# Unheralded correlation as a measure of the Schmidt number

I derive the second-order correlation of one arm of a pulsed photon-pair source, counted over the whole pulse with no condition on the other arm, and relate it to the Schmidt number $K$ of the pair amplitude. I then compute $K$ for a model silicon ring pumped by a short pulse.

## Premises and conventions

The source emits a signal field $b(t)$ and an idler field $c(t)$. Each is the envelope operator of one spatial and polarisation mode, taken before any loss and normalised so that

$$[b(t),b^\dagger(t')]=[c(t),c^\dagger(t')]=\delta(t-t').$$

Integrals without limits run over the whole time axis, which contains one pump pulse. My premises are these.

1. **Pair interaction.** The pump is classical, undepleted and the same in every pulse. The Hamiltonian is quadratic in the generated fields. Apart from linear propagation within each band, it creates or destroys one signal and one idler photon together.
2. **Separate arms.** Signal and idler occupy bands that do not overlap, so signal operators commute with idler operators and their adjoints.
3. **Vacuum inputs.** Every input in the two bands, including those of loss channels, is in vacuum. No other light reaches the counters.
4. **Whole-pulse counting.** The counters register the number of signal photons over the entire pulse, whatever happens in the idler arm. The mean number is finite and nonzero.
5. **Weak source.** The pair amplitude $\varepsilon$ is small, and I keep the leading order in the pair probability $\varepsilon^2$.
6. **Uniform loss.** Loss is linear and fixed from pulse to pulse, with the same power transmission $\eta>0$ for every temporal mode of the signal.

The signal photon number is $N=\int b^\dagger(t)b(t)\,dt$. One use of the commutator puts $N^2$ in normal order and leaves an extra term $N$. I therefore define the pulse-integrated correlation as

$$g^{(2)}=\frac{\langle N(N-1)\rangle}{\langle N\rangle^2}=\frac{\iint\langle b^\dagger(t)b^\dagger(t')b(t')b(t)\rangle\,dt\,dt'}{\left[\int\langle b^\dagger(t)b(t)\rangle\,dt\right]^2}.\tag{1}$$

## Step 1: the fourth moment from the second

By premise 1, the Heisenberg equation of a signal annihilation operator is linear in signal annihilation operators and idler creation operators. The equation of an idler creation operator contains the same two kinds. In terms of the incoming fields $b_0$ and $c_0$, the solution thus has the form

$$b(t)=\alpha(t)+\beta^\dagger(t),\tag{2}$$

$$\alpha(t)=\int A(t,s)\,b_0(s)\,ds,\qquad \beta^\dagger(t)=\int B(t,s)\,c_0^\dagger(s)\,ds,$$

where the kernels $A$ and $B$ are fixed by the pump and the device.

I write $|\Psi\rangle$ for the state, which by premise 3 is the vacuum of the incoming fields. Both $\alpha$ and $\beta$ annihilate it. By premise 2, $\alpha$ commutes with $\beta^\dagger$, so I can move each $\alpha$ to the right until it meets the state:

$$b(t)|\Psi\rangle=\beta^\dagger(t)|\Psi\rangle,\qquad b(t')b(t)|\Psi\rangle=\beta^\dagger(t')\beta^\dagger(t)|\Psi\rangle.$$

The first relation gives the first-order coherence of the signal as a commutator, which is a number:

$$G(t,t')\equiv\langle b^\dagger(t')b(t)\rangle=[\beta(t'),\beta^\dagger(t)]=\int B(t,s)B^*(t',s)\,ds.\tag{3}$$

The fourth moment in (1) is the squared norm of the second vector, namely $\langle\beta(t)\beta(t')\beta^\dagger(t')\beta^\dagger(t)\rangle$. Moving $\beta(t')$ through the two creation operators gives

$$\beta(t')\beta^\dagger(t')\beta^\dagger(t)|\Psi\rangle=G(t',t')\,\beta^\dagger(t)|\Psi\rangle+G(t,t')\,\beta^\dagger(t')|\Psi\rangle.$$

I apply $\langle\Psi|\beta(t)$, use (3) again and note that $G(t',t)=G^*(t,t')$. The result is

$$\langle b^\dagger(t)b^\dagger(t')b(t')b(t)\rangle=G(t,t)\,G(t',t')+|G(t,t')|^2.\tag{4}$$

## Step 2: counting over the whole pulse

I regard $G$ as the kernel of an operator on functions of time. By premise 4 both integrals in (1) cover the whole axis, so they are traces:

$$\langle N\rangle=\operatorname{Tr}G,\qquad \langle N(N-1)\rangle=(\operatorname{Tr}G)^2+\operatorname{Tr}G^2.$$

Their ratio is

$$g^{(2)}=1+\frac{\operatorname{Tr}G^2}{(\operatorname{Tr}G)^2}.\tag{5}$$

Equation (3) says that $G=BB^\dagger$, so $G$ is Hermitian and non-negative, and its trace is finite by premise 4. By the spectral theorem it has orthonormal eigenfunctions with eigenvalues $n_k\ge0$. Each $n_k$ is the mean photon number in the corresponding temporal mode. In this basis

$$g^{(2)}=1+\frac{1}{K_G},\qquad K_G=\frac{\left(\sum_k n_k\right)^2}{\sum_k n_k^2}.\tag{6}$$

Since the $n_k$ are non-negative, $\sum_k n_k^2\le(\sum_k n_k)^2$, and hence $1<g^{(2)}\le2$. The upper value is reached when a single mode is occupied. For $m$ equally occupied modes $K_G=m$, so $K_G$ is an effective number of occupied modes.

I have not used premise 5 so far. Equation (6) holds at any gain for which premises 1 to 4 hold, and it remains to connect $K_G$ with the Schmidt number of a pair.

## Step 3: the weak source

I expand the state in photon-number states of the outgoing fields, whose vacuum I call $|0\rangle$. The Dyson series in the pair interaction gives

$$|\Psi\rangle=|0\rangle+\varepsilon\iint f(t,s)\,b^\dagger(t)c^\dagger(s)\,dt\,ds\,|0\rangle+O(\varepsilon^2),\tag{7}$$

with $\varepsilon$ real and $\iint|f|^2\,dt\,ds=1$. The function $f$ is the joint temporal amplitude of a pair. It is square-integrable, so it has a Schmidt decomposition

$$f(t,s)=\sum_k\sqrt{\lambda_k}\,u_k(t)\,v_k(s),\qquad\sum_k\lambda_k=1,$$

with orthonormal signal modes $u_k$ and orthonormal idler modes $v_k$. My convention is that the weights $\lambda_k$ are probabilities, and I define the Schmidt number as

$$K=\frac{1}{\sum_k\lambda_k^2}.\tag{8}$$

Applying $b(t)$ to (7) removes the vacuum term and leaves

$$b(t)|\Psi\rangle=\varepsilon\int f(t,s)\,c^\dagger(s)\,ds\,|0\rangle+O(\varepsilon^2).$$

The coherence $G(t,t')$ is the scalar product of two such vectors. It has no term of order $\varepsilon^3$, for the following reason. Each order of the Dyson series changes the number of pairs by one, so the second-order part of the state holds zero or two pairs. The operator $b^\dagger(t')b(t)$ conserves photon number and cannot connect that part to the one-pair part. Therefore

$$G=\varepsilon^2\rho+O(\varepsilon^4),\qquad\rho(t,t')=\int f(t,s)f^*(t',s)\,ds=\sum_k\lambda_k\,u_k(t)u_k^*(t').\tag{9}$$

The last equality uses the orthonormality of the $v_k$. To leading order the occupied modes are the Schmidt modes, with $n_k=\varepsilon^2\lambda_k$, and the two traces are

$$\operatorname{Tr}G=\varepsilon^2+O(\varepsilon^4),\qquad\operatorname{Tr}G^2=\frac{\varepsilon^4}{K}+O(\varepsilon^6).$$

The factor $\varepsilon^4$ cancels in (5), and I obtain

$$\boxed{\,g^{(2)}=1+\frac1K\,}\tag{10}$$

with a remainder of order $\varepsilon^2$. The one-pair term of (7) has $N(N-1)=0$, so the numerator of (1) comes from states with two or more pairs. I did not need to construct them, because (4) fixes their contribution through $G$.

The kernel $\rho$ is the density operator of the signal photon after the idler has been traced out of the one-pair state. Its purity is $\operatorname{Tr}\rho^2=1/K$, which by (10) equals $g^{(2)}-1$.

## Step 4: loss

A passive linear element in the signal arm produces the field

$$b'(t)=\int T(t,s)\,b(s)\,ds+d(t).$$

Here $T$ is the amplitude transmission operator, and $d$ is a combination of annihilation operators of the element's other inputs, which preserves the commutator. By premise 3, $d$ annihilates the state, and by premise 2 it commutes with $\beta^\dagger$. I can therefore absorb it into $\alpha$. The field $b'$ again has the form (2), now with the kernel $TB$, and (5) holds for it with

$$G'=TGT^\dagger.$$

Premise 6 states that $T^\dagger T$ is $\eta$ times the identity. This allows any delay or dispersion, since a unitary factor drops out of $T^\dagger T$. The cyclic property of the trace gives

$$\operatorname{Tr}G'=\operatorname{Tr}(G\,T^\dagger T)=\eta\operatorname{Tr}G,$$

$$\operatorname{Tr}G'^2=\operatorname{Tr}(G\,T^\dagger T\,G\,T^\dagger T)=\eta^2\operatorname{Tr}G^2.$$

The factor $\eta^2$ cancels in (5), so **uniform loss leaves $g^{(2)}$ unchanged**. A counter of constant efficiency is such a loss followed by a perfect counter. Loss in the idler arm after the source does not appear in $b'$ and has no effect either.

If instead the Schmidt modes have different transmissions, $T^\dagger Tu_k=\eta_ku_k$, the functions $Tu_k$ are orthogonal with squared norms $\eta_k$. The eigenvalues of $G'$ are then $\varepsilon^2\eta_k\lambda_k$ at leading order, and

$$g^{(2)}=1+\frac{\sum_k\eta_k^2\lambda_k^2}{\left(\sum_k\eta_k\lambda_k\right)^2}.\tag{11}$$

This measures the mode number of the transmitted light, which can differ from $K$.

A time gate violates premise 4 and can change the result. I take a gate of width $\Delta$ around a time $t_0$ at which $G$ is continuous and nonzero. As $\Delta\to0$, the traces behave as $\operatorname{Tr}G'\simeq G(t_0,t_0)\Delta$ and $\operatorname{Tr}G'^2\simeq G(t_0,t_0)^2\Delta^2$. Hence $g^{(2)}\to2$ whatever the value of $K$.

## Step 5: two counters behind a splitter

I divide the signal between counters A and B with uniform overall transmissions $\eta_A$ and $\eta_B$, which include the splitting ratio and the efficiencies. The detected fields are $\sqrt{\eta_A}\,b$ and $\sqrt{\eta_B}\,b$, each with added vacuum annihilation operators. They belong to different output ports, so each commutes with the adjoint of the other. The product $N_AN_B$ can thus be put in normal order without an extra term, and the vacuum operators drop out of its mean:

$$\langle N_A\rangle=\eta_A\langle N\rangle,\qquad\langle N_B\rangle=\eta_B\langle N\rangle,\qquad\langle N_AN_B\rangle=\eta_A\eta_B\langle N(N-1)\rangle.$$

Under premises 1 to 6 it follows that

$$\frac{\langle N_AN_B\rangle}{\langle N_A\rangle\langle N_B\rangle}=g^{(2)},\qquad K=\frac{1}{g^{(2)}-1}.\tag{12}$$

I can therefore obtain $K$ from counts in one arm without knowing $\eta_A$, $\eta_B$ or $\varepsilon$.

## Step 6: the pair amplitude of a ring

I model the silicon ring by three resonances coupled to one bus waveguide, with these further premises.

- The pump, signal and idler resonance frequencies obey $2\omega_p=\omega_s+\omega_i$.
- All three amplitudes decay at the same rate $\gamma=\gamma_e+\gamma_l$, where $\gamma_e$ describes escape into the bus and $\gamma_l$ describes internal loss. The stored energy decays at $2\gamma$.
- The couplings are constant across each resonance, and neither the frequencies nor the decay rates depend on the pump power.
- The pump pulse excites the pump resonance and not the other two. It is so short compared with $1/\gamma$ that I treat it as instantaneous, at $t=0$.

The signal resonance couples to one combination of the bus and loss channels, $\sqrt{\gamma_e/\gamma}\,b_{\rm bus}+\sqrt{\gamma_l/\gamma}\,b_{\rm loss}$, and I identify this combination with $b$. The orthogonal combination $b_\perp$ is uncoupled and stays in vacuum. Inverting the rotation gives

$$b_{\rm bus}=\sqrt{\eta_e}\,b+\sqrt{1-\eta_e}\,b_\perp,\qquad\eta_e=\frac{\gamma_e}{\gamma}.$$

Internal loss is thus a uniform loss in the sense of step 4 and does not alter $g^{(2)}$ at fixed $\gamma$.

In frames rotating at the resonance frequencies, I describe four-wave mixing by

$$H=i\hbar\,\chi(t)\left(a_s^\dagger a_i^\dagger-a_sa_i\right),$$

where $a_s$ and $a_i$ annihilate photons in the ring. Two pump photons make one pair, so $\chi$ is proportional to the square of the pump amplitude in the ring. That amplitude decays as $e^{-\gamma t}$ after the pulse. Absorbing its constant phase into the operators, I have $\chi(t)=\chi_0e^{-2\gamma t}$ for $t>0$, with $\chi_0$ real, and $\chi=0$ earlier.

At first order, the amplitude for creating a pair between $\tau$ and $\tau+d\tau$ is $\chi(\tau)\,d\tau$. Each photon then leaves in the normalised wave packet $\sqrt{2\gamma}\,e^{-\gamma(t-\tau)}$ for $t>\tau$. Creation must precede both exit times, so

$$\varepsilon f(t,s)=2\gamma\chi_0\int_0^{\min(t,s)}e^{-2\gamma\tau}e^{-\gamma(t-\tau)}e^{-\gamma(s-\tau)}\,d\tau=2\gamma\chi_0\min(t,s)\,e^{-\gamma(t+s)}$$

for $t,s>0$. The variable $\tau$ cancels from the exponent because the three decay rates are equal.

With $x=\gamma t$ and $y=\gamma s$, this reads $\varepsilon f=2\chi_0M(x,y)$, where

$$M(x,y)=\min(x,y)\,e^{-(x+y)}.$$

I find the norm by integrating over $y>x$ and doubling:

$$\int_0^\infty\!\!\int_0^\infty M^2\,dx\,dy=2\int_0^\infty x^2e^{-2x}\int_x^\infty e^{-2y}\,dy\,dx=\int_0^\infty x^2e^{-4x}\,dx=\frac1{32}.$$

Normalising $f$ then gives

$$\varepsilon^2=\frac{\chi_0^2}{8\gamma^2},\qquad f(t,s)=\sqrt{32}\,\gamma\,M(\gamma t,\gamma s).\tag{13}$$

## Step 7: the Schmidt modes of the ring

The kernel $M$ is real, symmetric and square-integrable. It is also positive: since $\min(x,y)$ is the length of the interval of positive $\tau$ lying below both $x$ and $y$, any real nonzero square-integrable $h$ satisfies

$$\int_0^\infty\!\!\int_0^\infty h(x)M(x,y)h(y)\,dx\,dy=\int_0^\infty\left[\int_\tau^\infty e^{-x}h(x)\,dx\right]^2d\tau>0.$$

Its eigenfunction expansion is therefore the Schmidt decomposition. By (13), eigenvalues $\mu_k$ give the weights $\lambda_k=32\mu_k^2$.

I write an eigenfunction as $h(x)=e^{-x}w(x)$. The eigenvalue equation becomes

$$\mu\,w(x)=\int_0^xy\,e^{-2y}w(y)\,dy+x\int_x^\infty e^{-2y}w(y)\,dy.$$

Differentiating once and then again gives

$$\mu\,w'(x)=\int_x^\infty e^{-2y}w(y)\,dy,\qquad\mu\,w''(x)=-e^{-2x}w(x).$$

The two integral relations supply the boundary conditions $w(0)=0$ and $w'(\infty)=0$. Conversely, integrating the differential equation twice with these conditions restores the eigenvalue equation.

The substitution $z=e^{-x}/\sqrt\mu$ turns $d/dx$ into $-z\,d/dz$ and yields Bessel's equation of order zero,

$$z^2\frac{d^2w}{dz^2}+z\frac{dw}{dz}+z^2w=0.$$

The solution $Y_0(z)$ behaves as $\ln z$ for $z\to0$. It is therefore linear in $x$ at large $x$ and violates $w'(\infty)=0$. This leaves $w\propto J_0(z)$, and $w(0)=0$ requires $1/\sqrt\mu$ to be a positive zero $j_k$ of $J_0$. Thus $\mu_k=j_k^{-2}$, and

$$\lambda_k=\frac{32}{j_k^4},\qquad u_k(t)=v_k(t)=\frac{\sqrt{2\gamma}}{J_1(j_k)}\,e^{-\gamma t}J_0\!\left(j_ke^{-\gamma t}\right)\quad(t>0).\tag{14}$$

The prefactor follows from the Bessel normalisation integral $\int_0^1\xi J_0^2(j_k\xi)\,d\xi=J_1^2(j_k)/2$.

## Step 8: summing the weights

I need the sums $\sigma_m=\sum_kj_k^{-2m}$ for $m=2$ and $m=4$. I take the logarithm of the product representation $J_0(z)=\prod_k(1-z^2/j_k^2)$ and expand for $|z|<j_1$. With $q=z^2/4$,

$$-\ln J_0=\sum_{m\ge1}\frac{4^m\sigma_m}{m}\,q^m.$$

The power series of the same function is $J_0=1-X$, with

$$X=q-\frac{q^2}{(2!)^2}+\frac{q^3}{(3!)^2}-\frac{q^4}{(4!)^2}+\dots$$

Inserting this into $-\ln(1-X)=X+X^2/2+X^3/3+X^4/4+\dots$ and collecting powers gives

$$-\ln J_0=q+\frac14q^2+\frac19q^3+\frac{11}{192}q^4+\dots$$

Comparing the coefficients of $q^2$ and $q^4$, I find

$$\sigma_2=\frac1{32},\qquad\sigma_4=\frac{11}{3\cdot2^{12}}.$$

The first sum gives $\sum_k\lambda_k=32\sigma_2=1$, in agreement with the normalisation of $f$. The second gives $\sum_k\lambda_k^2=2^{10}\sigma_4=11/12$. By (8) and (10),

$$K=\frac{12}{11},\qquad g^{(2)}=1+\frac{11}{12}=\frac{23}{12}.\tag{15}$$

The rates $\gamma$ and $\chi_0$ have dropped out. Under the premises of step 6, these values hold for any linewidth and any nonzero escape efficiency.

## Numerical illustration

For the model silicon ring I assume a pump wavelength of 1550 nm, a loaded quality factor $Q=\omega_p/2\gamma$ of 50000, an escape efficiency $\eta_e$ of 0.5 and a pair probability $\varepsilon^2$ of 0.01 per pulse. All numbers below belong to this model and are evaluated at leading order in $\varepsilon^2$.

The amplitude decay time $1/\gamma$, against which the pump pulse must be short, is 82.3 ps. By (13), the assumed pair probability corresponds to a ratio $\chi_0/\gamma$ of 0.283. Equation (14) gives the first three modes:

| $k$ | Zero $j_k$ | Weight $\lambda_k$ | Occupation $\varepsilon^2\lambda_k$ |
|---|---|---|---|
| 1 | 2.405 | 0.9568 | 0.00957 |
| 2 | 5.520 | 0.0345 | 3.45 × 10⁻⁴ |
| 3 | 8.654 | 0.00571 | 5.71 × 10⁻⁵ |

The remaining modes together carry a weight of 0.0030. With all modes included, the Schmidt number is 1.091 and the purity is 0.9167.

I send the signal from the bus through a path of uniform transmission $\eta_p$, which includes the counter efficiency, and divide it equally between the two counters. With $\eta=\eta_e\eta_p$, step 5 gives

$$\langle N_A\rangle=\langle N_B\rangle=\frac{\eta\,\varepsilon^2}{2},\qquad\langle N_AN_B\rangle=\frac{\eta^2\varepsilon^4}{4}\left(1+\frac1K\right).$$

For three chosen paths, the values per pulse are:

| $\eta_p$ | $\langle N_A\rangle$ | $\langle N_AN_B\rangle$ | Ratio (12) |
|---|---|---|---|
| 0.8 | 0.00200 | 7.67 × 10⁻⁶ | 1.917 |
| 0.2 | 5.00 × 10⁻⁴ | 4.79 × 10⁻⁷ | 1.917 |
| 0.04 | 1.00 × 10⁻⁴ | 1.92 × 10⁻⁸ | 1.917 |

To see the effect of dropping premise 6 for the same ring, I give the first Schmidt mode a transmission $\eta_1$ and all the others a common transmission $\eta_r$. Equation (11) becomes

$$g^{(2)}=1+\frac{\eta_1^2\lambda_1^2+\eta_r^2\left(1/K-\lambda_1^2\right)}{\left[\eta_1\lambda_1+\eta_r(1-\lambda_1)\right]^2}.$$

For $\eta_r=\eta_1/2$ the correlation rises to 1.957, and for $\eta_1=\eta_r/2$ it falls to 1.846. Inverting these values with (12) would give 1.045 and 1.182, neither of which is the Schmidt number of the source. Under uniform loss, the mean coincidence count falls by a factor of 400 from the first path to the last, while $g^{(2)}$ stays at 1.917 and returns $K=12/11$.

The plot below shows $g^{(2)}$ from (11) against the ratio $\eta_r/\eta_1$, with the source held fixed at $\lambda_1=$ 0.9568 and $K=12/11$. The curve passes through $1+1/K$ at $\eta_r=\eta_1$, where the loss is uniform. Favouring the first mode drives the correlation towards the single-mode value 2, while favouring the others lowers it over the range shown, so that (12) would overestimate the Schmidt number of the source.

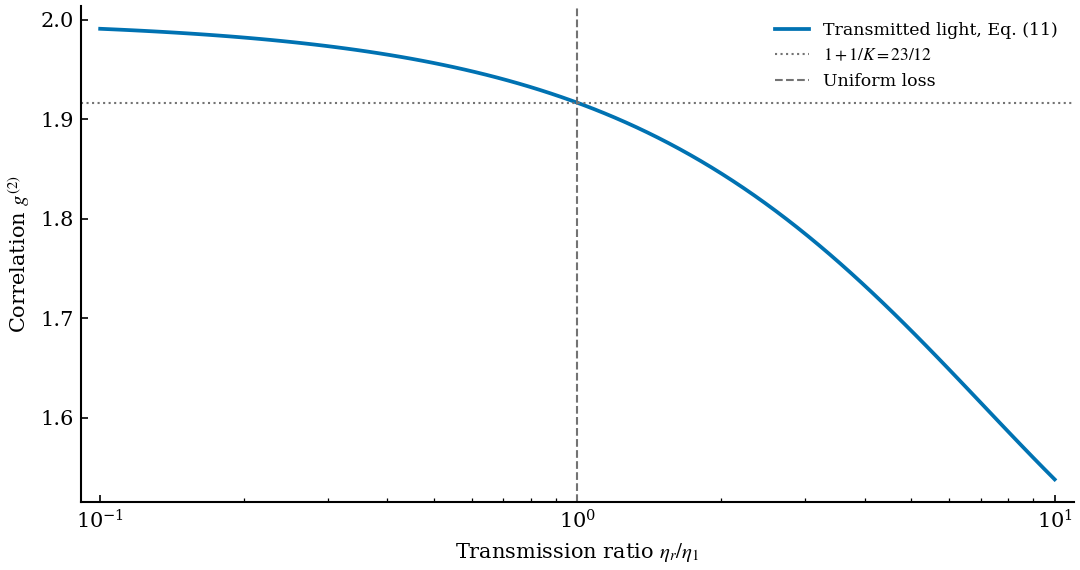

